# Where does the intermediate fixed point of a reconstructed $\nu=2/3$ edge hold, and why is its $e^2/3h$ plateau noisy?

## Question

I am working through the soft $\nu=2/3$ edge with $K=\mathrm{diag}(-3,1,-3,3)$. Disorder is supposed to turn three of its modes into one charge mode and two neutral $SU(3)_1$ modes at an "intermediate" fixed point. Intermediate between which scales? Why does a point contact then sit at $e^2/3h$, and how can it be noisy if each charge mode is either passed or reflected in full? I would like to see the limits in temperature, bias and edge length, with the crossovers and some numbers.

## Answer

The fixed point lies between two temperatures: an upper one at which disorder mixes the inner three modes, and a lower one at which it couples them strongly to the fourth. In between, two charge modes, each of conductance $g_0=e^2/3h$, run downstream, and the contact separates them. In the model below, the noise comes from heat that the neutral modes carry back upstream.

### 1. Modes and operators

Going outward from the bulk, let the filling take the values $2/3,\,1,\,0,\,1/3,\,0$. Each step carries a chiral boson $\phi_i$, numbered from the inside, with density $\partial_x\phi_i/2\pi$ and Lagrangian density

$$\mathcal L=-\frac{\hbar}{4\pi}\sum_{ij}\left(K_{ij}\,\partial_t\phi_i\,\partial_x\phi_j+U_{ij}\,\partial_x\phi_i\,\partial_x\phi_j\right).\tag{1}$$

The drops in filling are the diagonal entries of $K^{-1}$, and a positive entry means downstream motion, toward $+x$. The positive definite matrix $U$ holds the velocities and short-range interactions. With $q=(1,1,1,1)$ and $\langle l,l'\rangle=l^TK^{-1}l'$,

$$\nu=\langle q,q\rangle=-\tfrac13+1-\tfrac13+\tfrac13=\tfrac23 .$$

The chiral central charge, the number of downstream minus upstream modes, is $c=2-2=0$. Both values equal those of the unreconstructed edge $\mathrm{diag}(-3,1)$.

For an integer vector $l$, the operator $e^{il\cdot\phi}$ carries $\langle q,l\rangle$ electron charges. Its scaling dimension $\Delta$ is the sum of a downstream and an upstream part, whose difference is $\langle l,l\rangle/2$. Charge crosses the empty strip between modes 2 and 3 in whole electrons, so $l_1$ is a multiple of 3 in a tunnelling term.

### 2. Dimensional analysis of disorder

Add the Hamiltonian $\int dx\,[\xi(x)e^{il\cdot\phi}+\text{h.c.}]$, where $\xi$ has zero mean and $\overline{\xi(x)\xi^*(x')}=W\delta(x-x')$. Normalize the operator so that its zero-temperature correlator is $(\tau/it)^{2\Delta}$, with $\tau$ a short-time cutoff. Then $W$ has the units of energy squared per length and enters through $W\tau^{2\Delta}$. With a velocity scale $v$ and fixed velocity ratios, the dimensionless strength at temperature $T$ is

$$w(T)=\frac{Wv\tau^3}{\hbar^2}\left(\frac{k_BT\tau}{\hbar}\right)^{2\Delta-3}.\tag{2}$$

Disorder therefore grows on cooling if $\Delta<3/2$. To first order in $W$, the inverse scattering length is of order $w/L_T\propto T^{2\Delta-2}$, where $L_T=\hbar v/k_BT$ is the thermal length.

### 3. The inner three modes

The allowed charge-conserving vectors with $l_4=0$ are the integer combinations of $\alpha_1=(3,1,0,0)$ and $\alpha_2=(0,1,3,0)$. With $q_{\rm in}=(1,1,1,0)$, the products $\langle\cdot,\cdot\rangle$ in the basis $(q_{\rm in},\alpha_1,\alpha_2)$ are

$$\begin{pmatrix}1/3&0&0\\0&-2&1\\0&1&-2\end{pmatrix}.\tag{3}$$

So $\phi_c=\phi_1+\phi_2+\phi_3$ is a downstream charge mode of conductance $g_0$. The other block is minus the Cartan matrix of $SU(3)$. It describes two upstream neutral modes, with roots $\pm\alpha_1$, $\pm\alpha_2$ and $\pm(\alpha_1+\alpha_2)$.

**Weak and strong interaction.** Rescale the inner fields so that their $K$ is $\mathrm{diag}(1,-1,-1)$, and leave mode 4 uncoupled for now. Give the charge mode the velocity $v_c$ and both neutral modes the velocity $v_n$. Let an element $U_{cn}$ couple the charge mode to one direction in the neutral plane. A root has length $\sqrt2$ in this plane and makes an angle $\chi$ with that direction.

A boost with $\tanh2\eta=r=2|U_{cn}|/(v_c+v_n)$ diagonalizes $U$ and preserves $K$. The dimension is half the squared Euclidean length of the boosted root:

$$\Delta=\cos^2\chi\cosh2\eta+\sin^2\chi=1+\left(\frac1{\sqrt{1-r^2}}-1\right)\cos^2\chi.\tag{4}$$

For small $r$ this is $1+\tfrac12r^2\cos^2\chi$.  All roots have $\Delta<3/2$, whatever their direction, if $r$ is below $\sqrt5/3$ = 0.745.

Take such an $r$, and let the strengths of the roots reach 1 near a common temperature $T_{\rm in}$. For $T\gg T_{\rm in}$ the modes are weakly mixed, with $w=(T_{\rm in}/T)^{3-2\Delta}$.

**Strong disorder.** At $r=0$ the six root operators have $\Delta=1$. Together with the two neutral densities they form the eight currents of $SU(3)_1$. Adding a decoupled auxiliary upstream boson turns these into bilinears of three chiral fermions $\psi$, with

$$H=\int dx\,\psi^\dagger\left[i\hbar v_n\partial_x+\Xi(x)\right]\psi .$$

The traceless Hermitian matrix $\Xi$ contains the disorder. The $SU(3)$ rotation $\psi=R(x)\tilde\psi$ with $\hbar v_n\partial_xR=i\,\Xi R$ removes it at any strength, leaving free modes. This is the fixed point.

The couplings of the neutral densities to $\phi_c$ or $\phi_4$, and a difference between the neutral velocities, are products of two currents and have $\Delta=2$. The rotation gives them random coefficients, apart from a mean that shifts $v_n$. By (2) their strength falls in proportion to $T$, so the fixed point is stable against them. I take as a premise that the growing disorder ends at this fixed point, with these residual couplings of order one at $T_{\rm in}$. Below that temperature their strength is then $w_{\rm res}=T/T_{\rm in}$.

### 4. Why the fixed point is intermediate

At the fixed point, an operator with inner charge $Q=\langle q_{\rm in},l\rangle$ has the outer, inner-charge and neutral dimensions

$$\Delta_o=\frac{l_4^2}{6},\qquad\Delta_c=\frac{3Q^2}{2},\qquad\Delta_n=\Delta_o+\Delta_c-\frac{\langle l,l\rangle}{2}.$$

The vector $m=(0,0,1,1)$ moves a charge $e/3$ across the outer strip. It has $Q=-1/3$ and $\langle m,m\rangle=0$, so

$$\Delta=\Delta_o+\Delta_c+\Delta_n=\tfrac16+\tfrac16+\tfrac13=\tfrac23.\tag{5}$$

The vectors $m-\alpha_2$ and $m-\alpha_1-\alpha_2$ have the same dimensions and complete an $SU(3)$ triplet. By (2) this process grows on cooling as $w_{\rm out}=(T_{\rm out}/T)^{5/3}$, which defines a second temperature.

Let $u$ be the voltage of the outer mode minus that of the inner charge mode. Write the linear tunnelling current per unit length as $j=g_0u/2\ell$. One mode loses this current and the other gains it, so $du/dx=-u/\ell$. Fixing the numerical factor in $T_{\rm out}$ by $1/\ell=w_{\rm out}/L_T$ gives

$$\ell(T)=\frac{\hbar v}{k_BT_{\rm out}}\left(\frac{T}{T_{\rm out}}\right)^{2/3}.\tag{6}$$

Both perturbations are weak in the window $T_{\rm out}\ll T\ll T_{\rm in}$, which exists if the outer mode is coupled weakly enough. They are equal at

$$T_*=T_{\rm in}^{3/8}\,T_{\rm out}^{5/8},$$

where each has the strength $(T_{\rm out}/T_{\rm in})^{5/8}$. Below $T_*$ the outer tunnelling is the larger one.

At $T_{\rm out}$ the length $\ell$ has shrunk to $L_T$, and the expansion in $w_{\rm out}$ ends. The vectors with $\langle l,m\rangle=0$ are, modulo $m$, of the form $(l_1,l_2,0,0)$. If the tunnelling pins $m\cdot\phi$, what remains is therefore the edge $\mathrm{diag}(-3,1)$, without a separate outer mode.

### 5. Small and large bias

At temperature $T$ the local correlator of a tunnelling operator is

$$C(t)=\left[\frac{\pi k_BT\tau/\hbar}{\sin\!\big(\pi k_BT(\tau+it)/\hbar\big)}\right]^{2\Delta}.$$

By the golden rule, the rate of events that deliver an energy $E=2\pi k_BTs$ to the modes is proportional to its Fourier transform, and hence to $T^{2\Delta-1}e^{\pi s}|\Gamma(\Delta+is)|^2$. Subtract backward from forward events for a charge $e/3$ and a voltage $V$. The current, at a point or per unit length, is then proportional to $T^{2\Delta-2}\,Vf_\Delta(y)$, with

$$f_\Delta(y)=\frac{\sinh\pi y}{\pi y}\,\frac{|\Gamma(\Delta+iy)|^2}{\Gamma(\Delta)^2},\qquad y=\frac{eV}{6\pi k_BT}.\tag{7}$$

Here $e>0$ and $V>0$. The Taylor and Stirling series of $\ln\Gamma$ give, with $\psi_1$ the trigamma function,

$$f_\Delta\simeq\begin{cases}1+\left[\dfrac{\pi^2}{6}-\psi_1(\Delta)\right]y^2,&y\ll1,\\[2ex]\dfrac{y^{2\Delta-2}}{\Gamma(\Delta)^2}\left[1+\dfrac{\Delta(\Delta-1)(2\Delta-1)}{6y^2}\right],&y\gg1.\end{cases}\tag{8}$$

For $\Delta\ne1$ the two leading terms cross at $y=\Gamma(\Delta)^{1/(\Delta-1)}$.

| $\Delta$ | Coefficient of $y^2$ | Large-$y$ power | Crossover $y$ |
|---|---|---|---|
| $1/3$ | −8.45 | $y^{-4/3}$ | 0.228 |
| $2/3$ | −1.42 | $y^{-2/3}$ | 0.403 |

For $\Delta=1$, the identity $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$ gives $f_1=1$.

### 6. The plateau

Let four arms of length $L$ meet at the contact, two coming from sources and two going to drains. Source 1 is at voltage $V$ and source 2 at zero. Each terminal absorbs what arrives and emits its modes at its own voltage and at the bath temperature $T$.

The constriction holds the filling-$1/3$ liquid, so it passes the outer mode and reflects the inner three. Drain 1 thus receives the outer mode of source 1 and the inner charge mode of source 2.

On the incoming arms $u=0$, and no net current tunnels. On the outgoing arms tunnelling conserves the sum of the two currents, and no charge moves upstream. The current arriving at drain 1 is therefore

$$I=g_0V=\frac{e^2}{3h}V$$

for any $L/\ell$, half the value for an open contact.

Two processes in the constriction correct this. A charge $e/3$ can be backscattered between the two outer modes, with $\Delta=\tfrac16+\tfrac16=\tfrac13$. It can also be transmitted between the two reflected inner edges, with $\Delta=2(\tfrac16+\tfrac13)=1$. Tunnelling between an outer and an inner mode joins modes with the same voltage or the same drain, and leaves $I$ unchanged.

To first order in both rates, with the incident modes at a common temperature $T$, the conductance $G=I/V$ is

$$\frac{G}{g_0}=1-\left(\frac{T_b}{T}\right)^{4/3}f_{1/3}(y)+t_{\rm in}.\tag{9}$$

The constants $T_b$ and $t_{\rm in}$ measure the two rates. A plateau at zero bias requires $T\gg T_b$ and $t_{\rm in}\ll1$. For $y\gg1$ the backscattering term becomes $(6\pi k_BT_b/eV)^{4/3}/\Gamma(1/3)^2$, independent of temperature.

### 7. Noise on the plateau

I use the following premises.

- The outer tunnelling is weak, $w_{\rm out}\ll1$, and consists of Poisson events with disorder-averaged rates.
- The residual couplings, the interaction between $\phi_c$ and $\phi_4$, and both corrections in (9) are set to zero.
- Each charge mode and the neutral pair has a local temperature, and heat leaves the edge through the terminals alone.
- The three triplet operators have equal strength. Their vectors sum to $3(-1,-1,-1,1)$, which has no neutral part, so they drive no mean neutral density.

**Joule heat.** An outgoing arm starts with $u=\pm V$. For $y\ll1$ it dissipates $p=ju=(g_0V^2/2\ell)\,e^{-2x/\ell}$ per unit length at a distance $x$ from the contact.

The correlator has one factor for each sector, and the energy delivered to a sector follows from applying $i\hbar\partial_t$ to its factor. At a common temperature the factors are powers of one function, so the shares are proportional to the three terms of (5) at any bias. Each charge mode takes a quarter and the neutral pair takes half. The charge modes therefore share one temperature $T_c$, and the neutral pair has another, $T_n$.

**Heat exchange.** Let $n$ be the rate of events per unit length, counting both directions. Detailed balance gives $j=(e/3)\,n\,eu/(6k_BT)$, so $n=3k_BT/h\ell$.

At $u=0$ an event moves an energy $E=2\pi k_BTs$ from the charge modes to the neutral pair. Each side has dimension $1/3$, so $s$ is distributed as $|\Gamma(\tfrac13+is)|^4$. Barnes's first lemma states, for $a,b>0$,

$$Z(a,b)=\int_{-\infty}^{\infty}|\Gamma(a+is)\Gamma(b+is)|^2ds=\frac{2\pi\,\Gamma(2a)\Gamma(2b)\Gamma(a+b)^2}{\Gamma(2a+2b)}.$$

Since $|\Gamma(a+1+is)|^2=(a^2+s^2)|\Gamma(a+is)|^2$, the variance is $\overline{s^2}=Z(\tfrac43,\tfrac13)/Z(\tfrac13,\tfrac13)-\tfrac19=\tfrac1{21}$.

A small temperature difference makes the ratio of the weights of $E$ and $-E$ equal to $\exp[E(T_c-T_n)/k_BT^2]$. The power passed to the neutral pair per unit length is then

$$\frac{n\,\overline{E^2}}{2k_BT^2}(T_c-T_n)=\frac{\gamma\kappa}{\ell}(T_c-T_n),\qquad\gamma=\frac37,\quad\kappa=\frac{2\pi^2k_B^2T}{3h}.\tag{10}$$

Here $\kappa$ is the thermal conductance of two chiral modes.

**Temperature profile.** Both outgoing arms are heated equally, so the four arms reduce to one line. Put $z=x/\ell$ and $\lambda=L/\ell$, with the source at $z=-\lambda$, the contact at $0$ and the drain at $\lambda$. The small rises $\theta_{c,n}=T_{c,n}-T$ obey

$$\theta_c'=-\gamma(\theta_c-\theta_n)+\sigma,\qquad-\theta_n'=\gamma(\theta_c-\theta_n)+\sigma,\tag{11}$$

with $\theta_c(-\lambda)=\theta_n(\lambda)=0$. The heating $\sigma=p\ell/2\kappa$ vanishes for $z<0$. For $z>0$ it equals $2\Theta e^{-2z}$, where

$$\Theta=\frac{g_0V^2}{8\kappa}=\frac94\,y^2\,T .$$

The difference $D=\theta_c-\theta_n$ and the sum $M=\theta_c+\theta_n$ satisfy $D'=2\sigma$ and $M'=-2\gamma D$. On the incoming arm $D=-A$ is constant and $M=A[1+2\gamma(z+\lambda)]$. On the outgoing arm $D=-A+2\Theta(1-e^{-2z})$. Integrating $M'$ and imposing $M(\lambda)=D(\lambda)$ gives

$$A=\frac{\Theta B}{1+2\gamma\lambda},\qquad B=(1-\gamma)(1-e^{-2\lambda})+2\gamma\lambda .$$

**From heat to noise.** On a heated incoming arm, random tunnelling leaves the total current unchanged but shifts charge between two modes that end at different drains. Half the difference of their currents relaxes over the length $\ell$ and is driven by Poisson noise of strength $2(e/3)^2n$ per unit length. Its one-sided, zero-frequency spectrum obeys

$$\frac{dS_\delta}{dx}=-\frac2\ell\left(S_\delta-g_0k_B\bar T\right),\tag{12}$$

starting from the thermal value $g_0k_BT$ at the source. The charge and neutral factors of $C(t)$ have equal exponents, so to first order in $T_c-T_n$ the temperature that enters is the mean, $\bar T=T+M/2$.

The two incoming arms contribute independently, and $\int_{-\lambda}^0Me^{2z}dz=AB/2$. The excess noise at drain 1 is therefore

$$S=2g_0k_B\int_{-\lambda}^0Me^{2z}dz=\frac94\,g_0k_BT\,y^2N(\lambda),\qquad N=\frac{B^2}{1+2\gamma\lambda}.\tag{13}$$

The linearizations require $y\ll1$ and $\lambda y^2\ll1$.

### 8. Limits of the noise

**Length.** Expanding $N$ with $\gamma=3/7$ gives

$$N\simeq\begin{cases}4\lambda^2(1-2\lambda),&\lambda\ll1,\\[1ex](6\lambda+1)/7,&\lambda\gg1.\end{cases}\tag{14}$$

For short arms, one factor of $\lambda$ comes from heating the neutral modes and one from converting that heat into current fluctuations. For long arms, the two downstream and two upstream modes conduct heat diffusively, and the contact temperature rises in proportion to $L$. The leading terms $4\lambda^2$ and $6\lambda/7$ cross at $\lambda=3/14$.

The plot below shows $N(\lambda)$ from (13) with $\gamma=3/7$, together with these two leading terms, on logarithmic axes. At fixed temperature and small fixed bias, the excess noise is proportional to $N$. Its growth bends smoothly from quadratic to linear in the arm length and does not saturate for $L\gg\ell$, while the plateau current stays at $g_0V$ throughout.

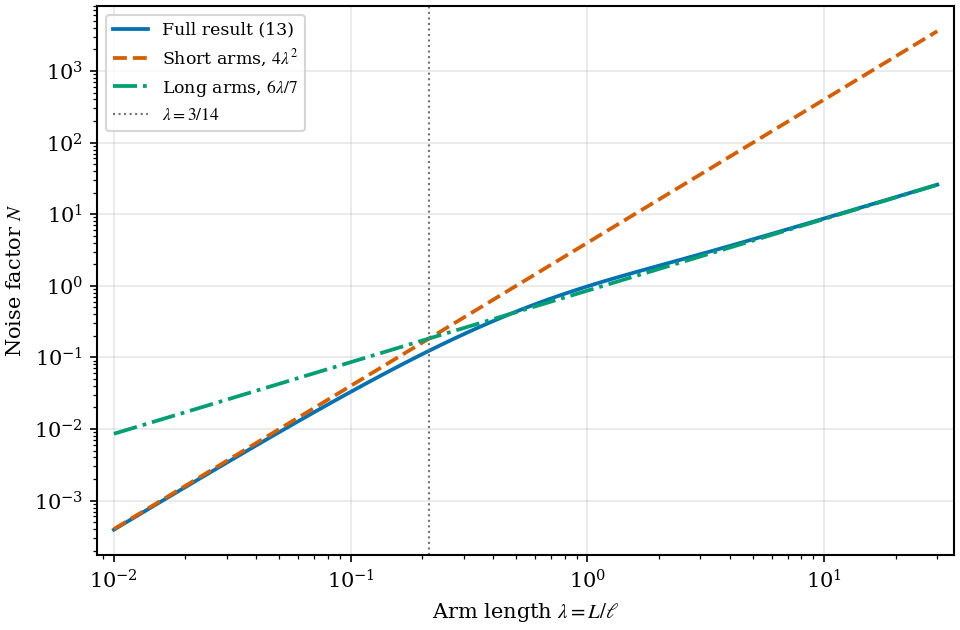

**Temperature.** At fixed $V$ and $L$, equation (6) gives $\lambda\propto T^{-2/3}$. The noise (13) thus scales as $T^{-7/3}$ for short arms and as $T^{-5/3}$ for long arms. The point $\lambda=1$ lies at

$$T_L=T_{\rm out}\left(\frac{Lk_BT_{\rm out}}{\hbar v}\right)^{3/2}.$$

**Bias, short arms.** For $\lambda\ll1$, $|u|$ stays at $V$ along the outgoing arm, and the Joule power acquires the factor $f_{2/3}(y)$. The neutral pair arrives at the contact with $\theta_n=\tfrac92\lambda y^2f_{2/3}(y)\,T$. As long as this is small compared with $T$, the leading order in $\lambda$ is

$$S=9\,g_0k_BT\,\lambda^2y^2f_{2/3}(y).$$

By (8) the noise crosses from $V^2$ to $V^{4/3}$ near $y$ = 0.403.

**Bias, long arms.** For $\lambda\gg1$ and $y\ll1$, the difference $D$ is of order $\Theta$ or less and stays small compared with $T$, while the mean temperature can rise far. The relation $M'=-2\gamma D$, applied locally, gives the heat current

$$\kappa D=-\frac{\kappa\ell}{\gamma}\frac{d\bar T}{dx},\qquad\kappa\ell\propto\bar T^{5/3}.$$

The power $g_0V^2/4$ is released next to the contact, and half of it flows to each end. Integrate from the bath temperature to the contact temperature $T_0$, with $\kappa$, $\ell$, $\lambda$ and $y$ now denoting their bath values:

$$\frac38\,\frac{\kappa\ell T}{\gamma}\left[\left(\frac{T_0}{T}\right)^{8/3}-1\right]=\frac{g_0V^2L}{8}.$$

Equation (12) brings $S_\delta$ to $g_0k_BT_0$ at the contact. To leading order in $1/\lambda$,

$$S=2g_0k_B(T_0-T)=2g_0k_BT\left[\left(1+\frac{y^2}{y_\times^2}\right)^{3/8}-1\right],\qquad y_\times^2=\frac{7}{18\lambda}.\tag{15}$$

For $y\ll y_\times$ the bracket is $\tfrac38(y/y_\times)^2\left[1-\tfrac5{16}(y/y_\times)^2\right]$, whose first term reproduces (13) at large $\lambda$. For $y_\times\ll y\ll1$ it is $(y/y_\times)^{3/4}-1$.

Define the Fano factor as $F=S/2eI$. For long arms it rises as $9\lambda y/56\pi$ below the crossover and falls as $\lambda^{3/8}y^{-1/4}$ far above it. In this model $F$ depends on length and bias, although the tunnelling charge is $e/3$ throughout.

### 9. Numbers for a model contact

Assume $v$ = 5000 m/s, $T_{\rm in}$ = 2 K, $T_{\rm out}$ = 4 mK, $T_b$ = 1 mK and $t_{\rm in}$ = 0.005. The results below belong to this model. The noise figures give the heating contribution alone: they and the plateau current are computed under the premises of Section 7, which set $T_b=t_{\rm in}=0$. Take the bath at $T$ = 20 mK.

The two perturbations are $w_{\rm out}$ = 0.068 and $w_{\rm res}$ = 0.010, and the bath lies below $T_*$ = 41.1 mK. The lengths are $L_T$ = 1.91 μm and $\ell$ = 27.9 μm. The value $y=1$ corresponds to 32.5 μV.

At zero bias, (9) gives $G/g_0$ = 0.987, with a backscattering term of 0.018. At a fixed common temperature, that term crosses over to its $V^{-4/3}$ form near 7.41 μV.

The table gives the low-bias heating noise (13) for three arm lengths. The limiting form is the short-arm line of (14) in the first row and the long-arm line in the other two.

| $L$ (μm) | $\lambda$ | $N$ | Limiting form | $S/V^2$ (A² Hz⁻¹ μV⁻²) |
|---|---|---|---|---|
| 3 | 0.107 | 0.0376 | 0.0363 | 2.86 × 10⁻³⁴ |
| 30 | 1.07 | 1.06 | 1.06 | 8.05 × 10⁻³³ |
| 1000 | 35.8 | 30.9 | 30.8 | 2.35 × 10⁻³¹ |

For the shortest arms the heating noise leaves the $V^2$ law near 13.1 μV, through the nonlinear tunnelling rate. The middle length has $T_L$ = 22.3 mK. For the longest arms the noise leaves the $V^2$ law at a lower bias, 3.38 μV, through heating.

With the longest arms and $V$ = 5 μV, one has $y$ = 0.154 and a plateau current of 64.6 pA. The contact warms to $T_0$ = 30.9 mK, still below $T_*$. Equation (15) gives $S$ = 3.88 × 10⁻³⁰ A²/Hz and $F$ = 0.187, while the quadratic law (13), extended to this bias, would give the larger value 5.86 × 10⁻³⁰ A²/Hz.